# Which orbital holds the lone electron?

A $d^5$ or $d^6$ ion of intermediate spin (IS) in an octahedral complex has one electron in the upper pair of $d$ orbitals, $z^2$ and $x^2-y^2$. Stretching or squashing the octahedron separates this pair by $\delta_e=\varepsilon_{x^2-y^2}-\varepsilon_{z^2}$ about a fixed mean. $\Delta$ is the distance from the lower three orbitals, kept degenerate here, to that mean.

Follow the blue line, dashed and solid, where IS and high spin (HS) have equal energy. For each of its four arms, two per panel, name the orbital that holds most of the lone electron. Where is it the only one? Then estimate its average share in (a) between $\delta_e=-5$ and $0$.

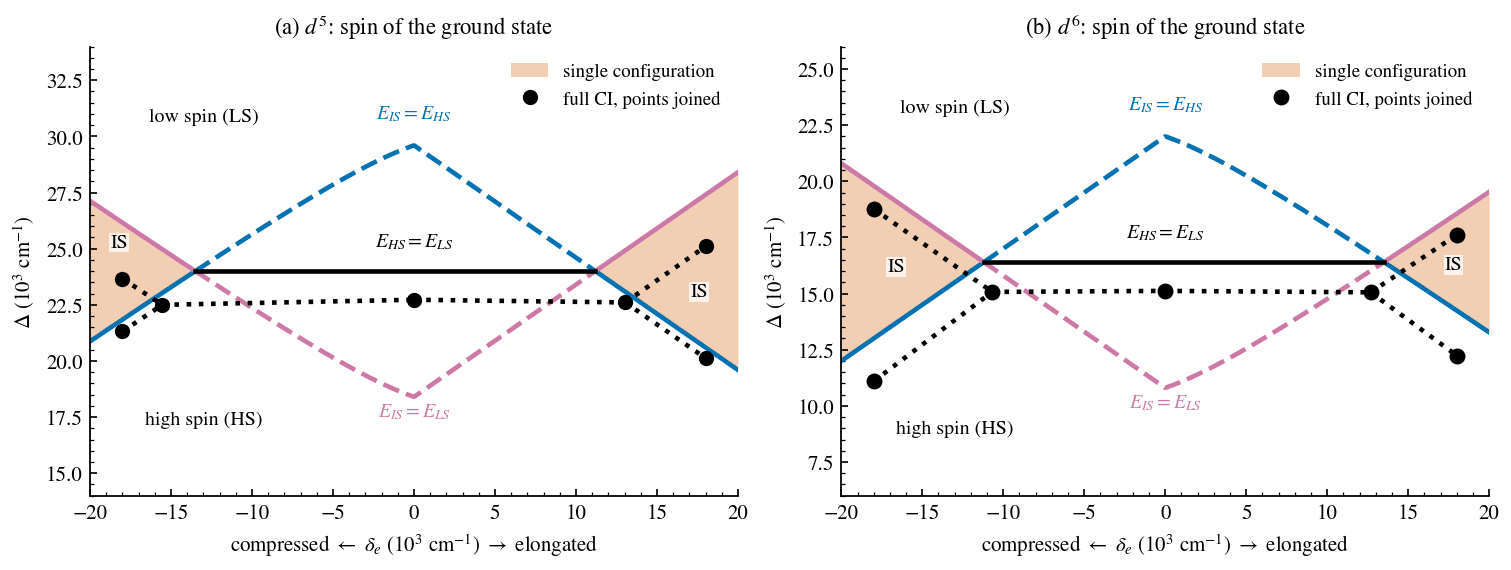

**Reasoning.** HS has one electron in each orbital of the pair, so $\delta_e$ leaves its energy unchanged. IS has one electron fewer up there, so its energy relative to HS contains $-\Delta$. Whatever $\delta_e$ takes off the IS energy therefore comes off the blue line's height too. With $p$ the share of the electron in $x^2-y^2$,

$$\text{slope}=\tfrac12p-\tfrac12(1-p)=p-\tfrac12 .$$

A pure orbital gives a straight arm of slope $\pm\tfrac12$. The falling straight arm in (a) is $z^2$; the rising one in (b) is $x^2-y^2$.

The bent arms are mixtures: electron repulsion couples two arrangements that differ in where the lone electron sits. In (a), read the blue height at $-5$ and at the peak, and divide the rise by 5. The slope is about 0.35, so $p\approx0.85$: mostly $x^2-y^2$. Further out the arm steepens towards $\tfrac12$, as the distortion overrules the repulsion. The bent arm in (b) is the mirror case, mostly $z^2$.

These shares belong to the coloured lines, a model that keeps only the leading configuration of each spin and omits spin–orbit coupling. The black dots include all $d$-shell configurations.